# Vacuum length and the energy of a charged periodic sheet

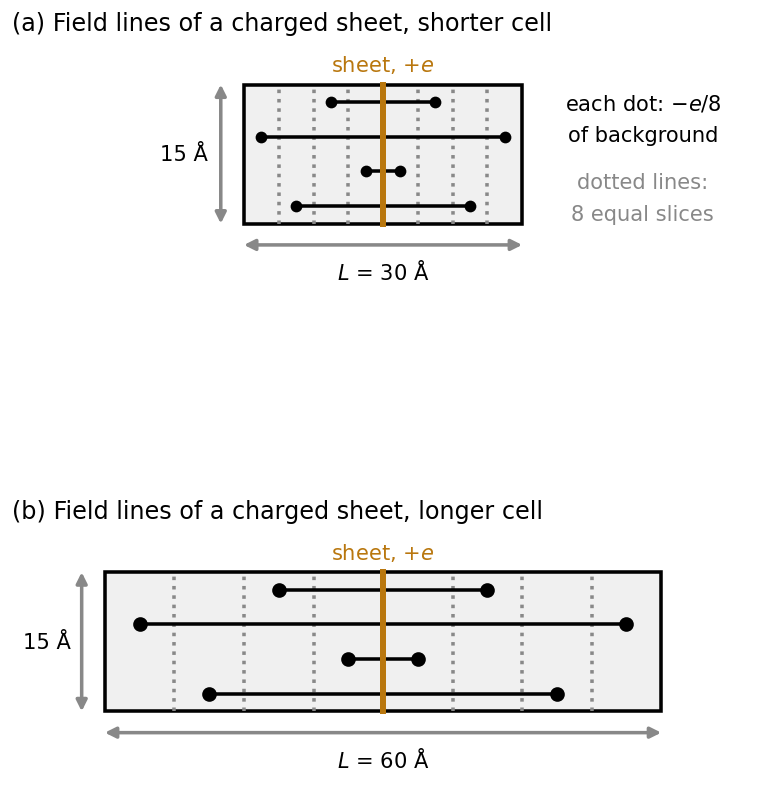

**The claim.** "A charged cell is neutralized by a uniform background. Adding vacuum dilutes that background, so its interaction with the charge fades and the total energy converges."

**The part of the figure that refutes it.** Go 7.5 Å to the right of the sheet. In (a) this is the second dotted line from the sheet; in (b) it is the first. Count the black field lines that cross it in each panel.

Every line carries the same flux, $e/8$, spread over the lateral area $A$. With a lateral cell of 15 Å × 15 Å, one line therefore represents a field of

$$\frac{e}{8\varepsilon_0A}\approx0.10\ \text{V/Å}.$$

Your two counts, multiplied by this value, are the fields at the same distance from the same charge. The cell with the thinner background has the stronger field. Its background is half as dense, but still totals $-e$, and more of it now lies beyond the plane where you counted. Dilution has moved the compensating charge away from the sheet without removing any of it.

**From line lengths to a voltage.** A line contributes to the potential drop in proportion to its length. On the right of the sheet, the four lines end at the centres of successive slices, so their lengths are ½, 1½, 2½ and 3½ slice widths. These add up to eight slice widths, which is the full cell length $L$. The drop from the sheet to the cell edge is thus

$$\Delta V=\frac{eL}{8\varepsilon_0A},$$

or about 3.0 V in (a) and 6.0 V in (b).

**From the voltage to an energy.** The lines end at evenly spaced depths, one per slice. In the continuous limit, the field falls linearly from its value at the sheet to zero at the edge. The voltage involves the average of this falling factor, which is 1/2. The field energy involves the average of its square, 1/3. Working through the prefactors gives

$$U=\frac{e\,\Delta V}{3}=\frac{e^2L}{24\varepsilon_0A}.$$

This links two quantities that are obtained separately. $\Delta V$ is a difference between two points of the planar-averaged potential in *one* cell. The growth of $U$ is a difference between the total energies of *two* cells. From (a) to (b) the drop rises by 3.0 V, so the energy must rise by 1.0 eV over 30 Å of added length, about 0.033 eV/Å. Further vacuum keeps adding energy at this rate.

**What carries over to a real slab.** The drawing is an electrostatic model of a bare sheet. In a slab with a charged defect, polarization changes the potential inside the material, and the factor of 1/3 no longer holds for the whole drop. The vacuum still contains only background, however, and there the planar-averaged potential $\bar\phi$ has the curvature

$$\bar\phi''=\frac{q}{\varepsilon_0AL},$$

where $q$ is the net charge of the defect. The energy slope at large $L$ can then be predicted from a single calculation:

$$\frac{dE}{dL}\to\frac{qL\,\bar\phi''}{24}=\frac{q^2}{24\varepsilon_0A}.$$

The slab's permittivity is absent from this limit. Screening removes field energy from a layer of fixed thickness, which shifts the energy by a constant, while each added ångström of length is vacuum. The prediction requires a periodic potential without a dipole correction, a cell much longer than the slab is thick, and a charge that stays bound to the slab.

**Where the claim can be rescued.** Both panels keep the same 15 Å lateral width. If the lateral period $a$ grows in proportion to $L$, then $L/A$ falls as $1/a$, and the linear term falls with it. For a slab of fixed thickness, the whole spurious energy then tends to zero. Convergence needs a larger cell in all three directions; length alone supplies more room for the field.